# Non-Abelian Lorentz force on the nuclei

**Problem.** Derive the Heisenberg equation for the kinetic momentum of nuclei that move in a group of $n$ coupled electronic states. Show which terms vanish when the group is complete. Evaluate the forces for a rotating $^2\Pi$ diatomic molecule.

## Premises and conventions

**P1.** The nuclei have Cartesian coordinates $R_a$ and one mass $M$, which is the reduced mass of a diatomic or the common mass after mass scaling. With $\partial_a=\partial/\partial R_a$,

$$H_{\rm tot}=-\frac{\hbar^2}{2M}\sum_a\partial_a^2+H_e(R).$$

The electronic Hamiltonian $H_e$ is Hermitian, independent of time and free of nuclear derivatives.

**P2.** The group consists of $n$ orthonormal electronic states $u_j(R)$, smooth in the region considered. Its projector is $P=\sum_j|u_j\rangle\langle u_j|$, and $Q=1-P$. The group is invariant under $H_e$, so $QH_eP=0$, but the $u_j$ need not be eigenstates.

**P3.** The Born–Huang expansion is restricted to the group, $\Psi=\sum_k\chi_k(R)\,u_k(R)$. The column $\chi$ obeys $i\hbar\,\partial_t\chi=H\chi$, where $(H\chi)_j=\langle u_j|H_{\rm tot}\Psi\rangle$. It is smooth, and boundary terms vanish in partial integrations.

Brackets denote integration over the electronic variables. Define the $n\times n$ matrices

$$V_{jk}=\langle u_j|H_e|u_k\rangle,\qquad (F_a)_{jk}=\langle u_j|\partial_au_k\rangle,\qquad (T_{ab})_{jk}=\langle\partial_au_j|Q|\partial_bu_k\rangle ,$$

and the kinetic momentum

$$\Pi_a=-i\hbar(\partial_a+F_a).$$

A derivative in parentheses, such as $(\partial_aF_b)$, acts on the enclosed matrix and not on $\chi$.

## Step 1. The Hamiltonian of the group

Differentiating $\langle u_j|u_k\rangle=\delta_{jk}$ gives $\langle\partial_au_j|u_k\rangle=-(F_a)_{jk}$. Hence $F_a$ is anti-Hermitian and $\Pi_a$ is Hermitian. By the product rule, $\langle u_j|(-i\hbar\partial_a)\Psi\rangle=(\Pi_a\chi)_j$, so $\Pi_a$ is the nuclear momentum projected on the group.

Inserting $1=P+Q$ between two differentiated states gives

$$\langle\partial_au_j|\partial_bu_k\rangle=(-F_aF_b+T_{ab})_{jk}.\tag{1}$$

The derivative of $F_b$ therefore satisfies

$$(\partial_aF_b)_{jk}=(-F_aF_b+T_{ab})_{jk}+\langle u_j|\partial_a\partial_bu_k\rangle.\tag{2}$$

The projected second derivative of $\Psi$ is

$$\langle u_j|\partial_a^2\Psi\rangle=\partial_a^2\chi_j+2(F_a\partial_a\chi)_j+\sum_k\langle u_j|\partial_a^2u_k\rangle\chi_k .$$

By (2) with $b=a$, the matrix in the last term is $(\partial_aF_a)+F_a^2-T_{aa}$. Since

$$(\partial_a+F_a)^2=\partial_a^2+2F_a\partial_a+(\partial_aF_a)+F_a^2,$$

the projection of $\partial_a^2$ equals $(\partial_a+F_a)^2-T_{aa}$. Thus

$$H=\frac1{2M}\sum_a\Pi_a^2+W,\qquad W=V+\Phi,\qquad \Phi=\frac{\hbar^2}{2M}\sum_aT_{aa}.\tag{3}$$

The Born–Huang correction $\Phi$ is Hermitian and positive semidefinite, because each $T_{aa}$ is the matrix of overlaps of the vectors $Q\,\partial_au_k$.

## Step 2. The commutator of the momenta

Acting on $\chi$,

$$(\partial_a+F_a)(\partial_b+F_b)\chi=\partial_a\partial_b\chi+F_a\partial_b\chi+F_b\partial_a\chi+\big[(\partial_aF_b)+F_aF_b\big]\chi .$$

The first three terms together are symmetric in $a$ and $b$, so they cancel in the commutator. What remains is

$$[\Pi_a,\Pi_b]=-\hbar^2C_{ab},\qquad C_{ab}=(\partial_aF_b)-(\partial_bF_a)+[F_a,F_b].\tag{4}$$

The curvature $C_{ab}$ is an anti-Hermitian matrix function of $R$, with $C_{ba}=-C_{ab}$.

Now subtract from (2) the same equation with $a$ and $b$ exchanged. The second derivatives of $u_k$ cancel, leaving $(\partial_aF_b)-(\partial_bF_a)=-[F_a,F_b]+T_{ab}-T_{ba}$. Therefore

$$C_{ab}=T_{ab}-T_{ba}.\tag{5}$$

Both $C_{ab}$ and $\Phi$ contain the projector $Q$, so both arise from derivative couplings to states outside the group.

## Step 3. The Heisenberg equations

An operator $O$ without explicit time dependence obeys $dO/dt=(i/\hbar)[H,O]$. The coordinate $R_a$ commutes with $W$ and $F_b$, so $[\Pi_b,R_a]=-i\hbar\delta_{ab}$ and

$$v_a\equiv\frac{dR_a}{dt}=\frac{\Pi_a}{M}.\tag{6}$$

For the momentum, treat the two parts of (3) in turn.

**Potential part.** The product rule gives $[\Pi_a,W]=-i\hbar\,D_aW$, with the covariant derivative

$$D_aW=(\partial_aW)+[F_a,W].$$

Hence $(i/\hbar)[W,\Pi_a]=(i/\hbar)(i\hbar)D_aW=-D_aW$.

**Kinetic part.** The Leibniz rule for commutators gives

$$[\Pi_b^2,\Pi_a]=\Pi_b[\Pi_b,\Pi_a]+[\Pi_b,\Pi_a]\Pi_b .$$

By (4) and antisymmetry, $[\Pi_b,\Pi_a]=+\hbar^2C_{ab}$. Multiplying by $i/(2M\hbar)$, summing over $b$ and adding the potential part yields the result:

$$\boxed{\;\frac{d\Pi_a}{dt}=-\Big((\partial_aW)+[F_a,W]\Big)+\frac{i\hbar}{2M}\sum_b\big(C_{ab}\Pi_b+\Pi_bC_{ab}\big)\;}\tag{7}$$

Equation (7) holds under P1–P3, with $W=V+\Phi$. By (6), its left side is $M\,d^2R_a/dt^2$.

## Step 4. Lorentz form and change of basis

Define the Hermitian field matrices $B_{ab}=i\hbar C_{ab}$. The velocity term of (7) becomes

$$f^{\rm L}_a=\tfrac12\sum_b\big(B_{ab}v_b+v_bB_{ab}\big),$$

which is Hermitian as a symmetrised product of Hermitian operators. In three dimensions write $B_{ab}=\sum_c\epsilon_{abc}B_c$. Then

$$\mathbf f^{\rm L}=\tfrac12\big(\mathbf v\times\mathbf B-\mathbf B\times\mathbf v\big).\tag{8}$$

This is a Lorentz force with the charge absorbed into $\mathbf B$. It is called non-Abelian because the $F_a$ are matrices whose commutator enters the field through (4). For $n=1$ the commutators $[F_a,F_b]$ and $[F_a,W]$ vanish.

Under a smooth unitary change of basis $u'_k=\sum_ju_jU_{jk}(R)$, the definitions give

$$\chi'=U^\dagger\chi,\qquad F'_a=U^\dagger F_aU+U^\dagger(\partial_aU),\qquad \Pi'_a=U^\dagger\Pi_aU .$$

Also $V'=U^\dagger VU$, and $T'_{ab}=U^\dagger T_{ab}U$ because $Q$ annihilates the terms in which $U$ is differentiated. Since $C_{ab}$ and $D_aW$ are commutators of operators that transform in this way, $C'_{ab}=U^\dagger C_{ab}U$ and $(D_aW)'=U^\dagger(D_aW)U$. Equation (7) thus has the same form in every basis of the group, and a nonzero curvature cannot be removed by a change of basis.

## Step 5. The complete group

Differentiate $V_{jk}$ and use $QH_eP=0$ to insert $P$ next to $H_e$:

$$(\partial_aV)_{jk}=-(F_aV)_{jk}+\langle u_j|(\partial_aH_e)|u_k\rangle+(VF_a)_{jk}.$$

Rearranging gives the matrix form of the Hellmann–Feynman theorem,

$$(D_aV)_{jk}=\langle u_j|(\partial_aH_e)|u_k\rangle.\tag{9}$$

Let the group span the whole electronic space, with convergent matrix products if $n$ is infinite. Then $Q=0$, so $T_{ab}=0$, and (3) and (5) give $\Phi=0$ and $C_{ab}=0$. Equation (7) reduces to

$$\frac{d\Pi_a}{dt}=-\Big((\partial_aV)+[F_a,V]\Big).\tag{10}$$

The velocity term and the force $-D_a\Phi$ can therefore survive only in a truncated group.

## Step 6. The rotating $^2\Pi$ diatomic

### Model

Let $\mathbf R=R\,\mathbf n$ be the internuclear vector, with polar angles $\theta,\varphi$ and tangent unit vectors $\mathbf e_\theta,\mathbf e_\varphi$. Let $\mathbf l$ and $\mathbf s$ be the electronic orbital and spin angular momenta in units of $\hbar$, and $\mathbf j=\mathbf l+\mathbf s$. Assume

$$H_e=H_0+A\,(\mathbf l\cdot\mathbf n)(\mathbf s\cdot\mathbf n).$$

Here $A$ is a constant, and $H_0$ is spin-free and invariant under joint rotations and reflections of electrons and nuclei.

For $\mathbf n$ along $z$, the group consists of the four states $|\Lambda,\Sigma;R\rangle$ of one $^2\Pi$ term, with $l_z=\Lambda=\pm1$ and $s_z=\Sigma=\pm\frac12$. The two orbital states are mirror images and share the eigenvalue $E(R)$ of $H_0$. For other orientations, on the patch $0<\theta<\pi$, $0<\varphi<2\pi$, take

$$u_{\Lambda\Sigma}=\mathcal D\,|\Lambda,\Sigma;R\rangle,\qquad \mathcal D=e^{-i\varphi j_z}e^{-i\theta j_y}.$$

Write $\hat\Lambda$ for the matrix of $l_z$ in the group, so that $\hat\Lambda^2=1$ and $V=E(R)+A\hat\Lambda s_z$.

### Derivative couplings

The radial derivative conserves $\Lambda$ and $\Sigma$, so $F_R$ is diagonal, and an $R$-dependent choice of phase makes it zero. The angular derivatives follow from

$$\mathcal D^\dagger\partial_\theta\mathcal D=-ij_y,\qquad \mathcal D^\dagger\partial_\varphi\mathcal D=-i(j_z\cos\theta-j_x\sin\theta).$$

The operators $l_x$ and $l_y$ change $\Lambda$ by one unit and so have no elements within the group, whereas $\mathbf s$ maps the group into itself. Therefore

$$F_\theta=-is_y,\qquad F_\varphi=-i\big[(\hat\Lambda+s_z)\cos\theta-s_x\sin\theta\big].\tag{11}$$

The parts that lead out of the group give $T_{\theta\theta}=\langle l_y^2\rangle$ and $T_{\varphi\varphi}=\sin^2\theta\,\langle l_x^2\rangle$, where $\langle\cdots\rangle$ is the matrix between the states $|\Lambda,\Sigma;R\rangle$. Hence

$$\Phi=\frac{\hbar^2}{2M}\left[T_{RR}+\frac{\langle l_x^2+l_y^2\rangle}{R^2}\right].$$

Both terms are spin-free, diagonal in $\Lambda$ and equal for $\Lambda=\pm1$ by reflection. Thus $\Phi$ is a function of $R$ times the unit matrix, and $W=w(R)+A\hat\Lambda s_z$ with $w=E+\Phi$.

### The monopole field

By the chain rule, $C_{ab}$ transforms as an antisymmetric tensor and keeps the form (4) in polar coordinates. From (11) and $[s_x,s_y]=is_z$ with its cyclic permutations,

$$(\partial_\theta F_\varphi)-(\partial_\varphi F_\theta)=i\big[(\hat\Lambda+s_z)\sin\theta+s_x\cos\theta\big],$$

$$[F_\theta,F_\varphi]=-i\big[s_z\sin\theta+s_x\cos\theta\big].$$

The commutator cancels the spin terms, so $C_{\theta\varphi}=i\hat\Lambda\sin\theta$. The components $C_{R\theta}$ and $C_{R\varphi}$ vanish because $F_R=0$ and (11) is independent of $R$. Dividing $B_{\theta\varphi}=i\hbar C_{\theta\varphi}$ by the area factor $R^2\sin\theta$ gives

$$\mathbf B=-\hbar\hat\Lambda\,\frac{\mathbf n}{R^2}.\tag{12}$$

This is the field of a monopole of charge $\Lambda$, defined here by the outward flux $-4\pi\hbar\Lambda$.

### The forces

The matrix $\hat\Lambda$ commutes with $\boldsymbol\Pi$, and $\mathbf n/R^2$ has zero curl, so $\mathbf v\times\mathbf B=-\mathbf B\times\mathbf v$. With the nuclear angular momentum $\mathbf K=\mathbf R\times\boldsymbol\Pi$, equation (8) becomes

$$\mathbf f^{\rm L}=\frac{\hbar\hat\Lambda}{MR^3}\,\mathbf K.\tag{13}$$

The force points along $\mathbf K$ for $\Lambda=+1$ and against it for $\Lambda=-1$.

The commutators with the potential are $[F_\theta,W]=A\hat\Lambda s_x$ and $[F_\varphi,W]=A\hat\Lambda s_y\sin\theta$. Dividing by the scale factors $R$ and $R\sin\theta$ gives the spin–orbit force

$$\mathbf f^{\rm so}=-\frac{A\hat\Lambda}{R}\big(s_x\mathbf e_\theta+s_y\mathbf e_\varphi\big).\tag{14}$$

Equation (7) for the molecule is therefore

$$\frac{d\boldsymbol\Pi}{dt}=-w'(R)\,\mathbf n+\mathbf f^{\rm so}+\mathbf f^{\rm L}.$$

If the group is cut down to one state $(\Lambda,\Sigma)$, the diagonal elements of (11) give $F_\theta=0$ and $F_\varphi=-i(\Lambda+\Sigma)\cos\theta$. The commutator force then vanishes and the monopole charge becomes $\Omega=\Lambda+\Sigma$. The division of the force into these two terms thus depends on the group retained.

### Magnitudes in the four-state group

The total orbital angular momentum of nuclei and electrons commutes with $P$, because the group contains both spin states and is carried into itself by joint spatial rotations. Its restriction to the group is $\mathbf N=\mathbf K+\hbar\hat\Lambda\mathbf n$, and $\mathbf N^2$ has eigenvalues $\hbar^2N(N+1)$ with integer $N$. Since $\mathbf K\cdot\mathbf n=\mathbf n\cdot\mathbf K=0$, a state of definite $N$ has

$$\mathbf K^2=\hbar^2\big[N(N+1)-1\big],$$

and $\mathbf K^2\ge0$ requires $N\ge1$.

Take such a state at a given instant, and assume a rigid bond in the sense that powers of $R$ are evaluated at $R_0$. Square (13) and (14), using that $\mathbf K$ commutes with $R$ and that $s_x^2+s_y^2=\frac12$. The root-mean-square forces are

$$f^{\rm L}_{\rm rms}=f_0\sqrt{N(N+1)-1},\qquad f_0=\frac{\hbar^2}{MR_0^3},\qquad f^{\rm so}_{\rm rms}=\frac{|A|}{\sqrt2\,R_0}.\tag{15}$$

The Lorentz force is the larger of the two when

$$N(N+1)-1>\frac{A^2M^2R_0^4}{2\hbar^4}.\tag{16}$$

## Step 7. Numerical illustration

Consider an OH-like model with given masses of 16 amu and 1 amu, an assumed bond length $R_0$ = 0.1 nm and an assumed spin–orbit constant $A$ = −20 meV. The results below belong to this model.

The reduced mass is 0.941 amu. Equation (15) gives $f_0$ = 4.44 meV/Å and a spin–orbit force of 14.1 meV/Å, independent of $N$.

| $N$ | $f^{\rm L}_{\rm rms}$ (meV/Å) | $f^{\rm L}_{\rm rms}/f^{\rm so}_{\rm rms}$ |
|---|---|---|
| 1 | 4.44 | 0.314 |
| 2 | 9.93 | 0.702 |
| 3 | 14.7 | 1.04 |
| 5 | 23.9 | 1.69 |

The right side of (16) equals 10.1. In this model the commutator force is therefore the larger for $N=1$ and $N=2$, and the monopole Lorentz force is the larger for $N\ge3$.

The root-mean-square forces (15) are plotted against $N$ for $R_0$ = 0.1 nm, $A$ = −20 meV and $M$ = 0.941 amu, with points at the allowed integer values of $N$. The Lorentz force grows almost linearly, with a slope that approaches $f_0$, while the spin–orbit force stays at 14.1 meV/Å. With $N$ treated as continuous, the curves cross at $N$ = 2.87, just below the level $N=3$.

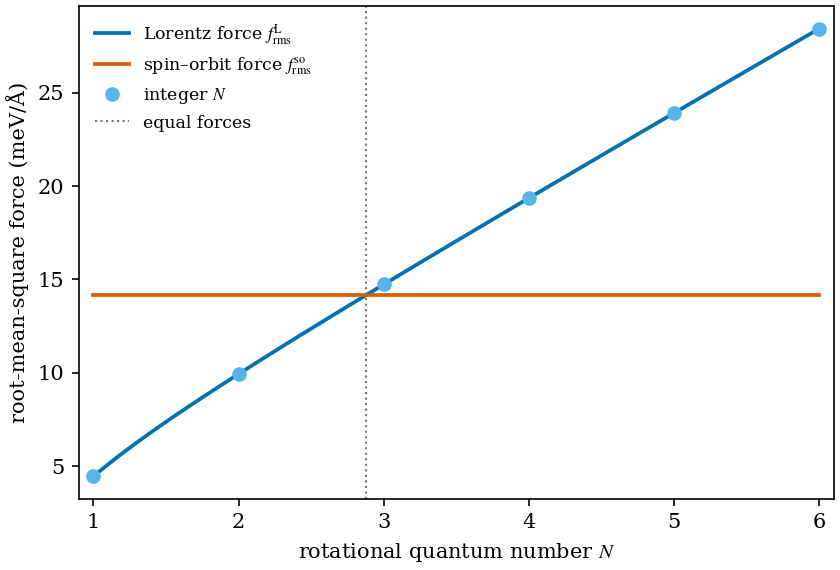

